**Examiner:** A hole bound to an acceptor in a cubic crystal has four states that behave like a spin $J=\tfrac32$. Our model couples them to the field through $g_1\,\mathbf B\cdot\mathbf J$ plus a smaller cubic term, $g_2\sum_i B_iJ_i^3$, both multiplied by the Bohr magneton $\mu_B$. How much energy does the cubic term give the top level along [001]?

**Student:** Without it, the level would be the same for every field direction. So I'd take the gap between the dashed line and the blue curve where it is widest, at the dotted line.

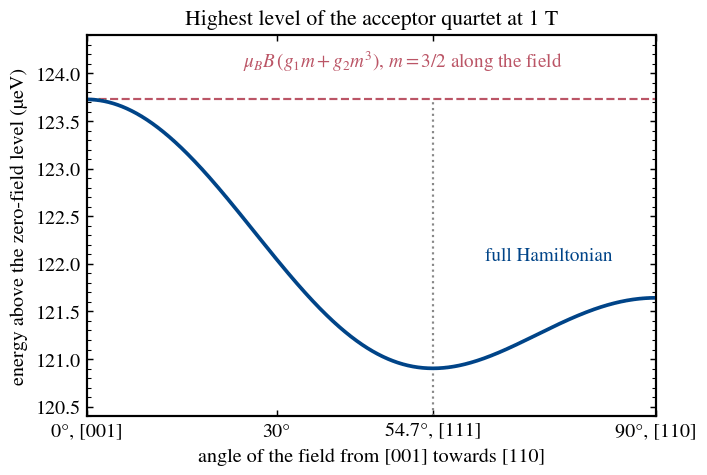

**Examiner:** Apply that reading at the left edge.

**Student:** The curves touch there, so the cubic energy would be zero. But the dashed formula contains $g_2m^3$ with $m=\tfrac32$. The gap must be only the *change* in cubic energy when the field turns away from [001].

**Examiner:** Then you need a scale. For small $g_2$, the top state keeps its projection $\tfrac32$ along the field. Its cubic energy is $\tfrac{27}{8}g_2\mu_BB$ along [001] and $\tfrac{23}{8}g_2\mu_BB$ along [111].

**Student:** The difference is $\tfrac12g_2\mu_BB$, so the gap at the dotted line shows only a small part of the term. The full cubic energy along [001] is $\tfrac{27}{8}\big/\tfrac12=6.75$ times that gap. With my reading, that makes about 19 µeV.

**Examiner:** And $g_2$ itself?

**Student:** At 1 T, $\mu_BB=57.9$ µeV. Twice the gap divided by this gives $g_2\approx0.1$. It's positive because the blue curve dips towards [111]; a small negative $g_2$ would make it rise.

**Examiner:** Was it fair to call $g_2$ small?

**Student:** The dashed line's height tells me. I subtract the 19 µeV and divide the rest by $\tfrac32\mu_BB$. That leaves $g_1\approx1.2$, some twelve times larger.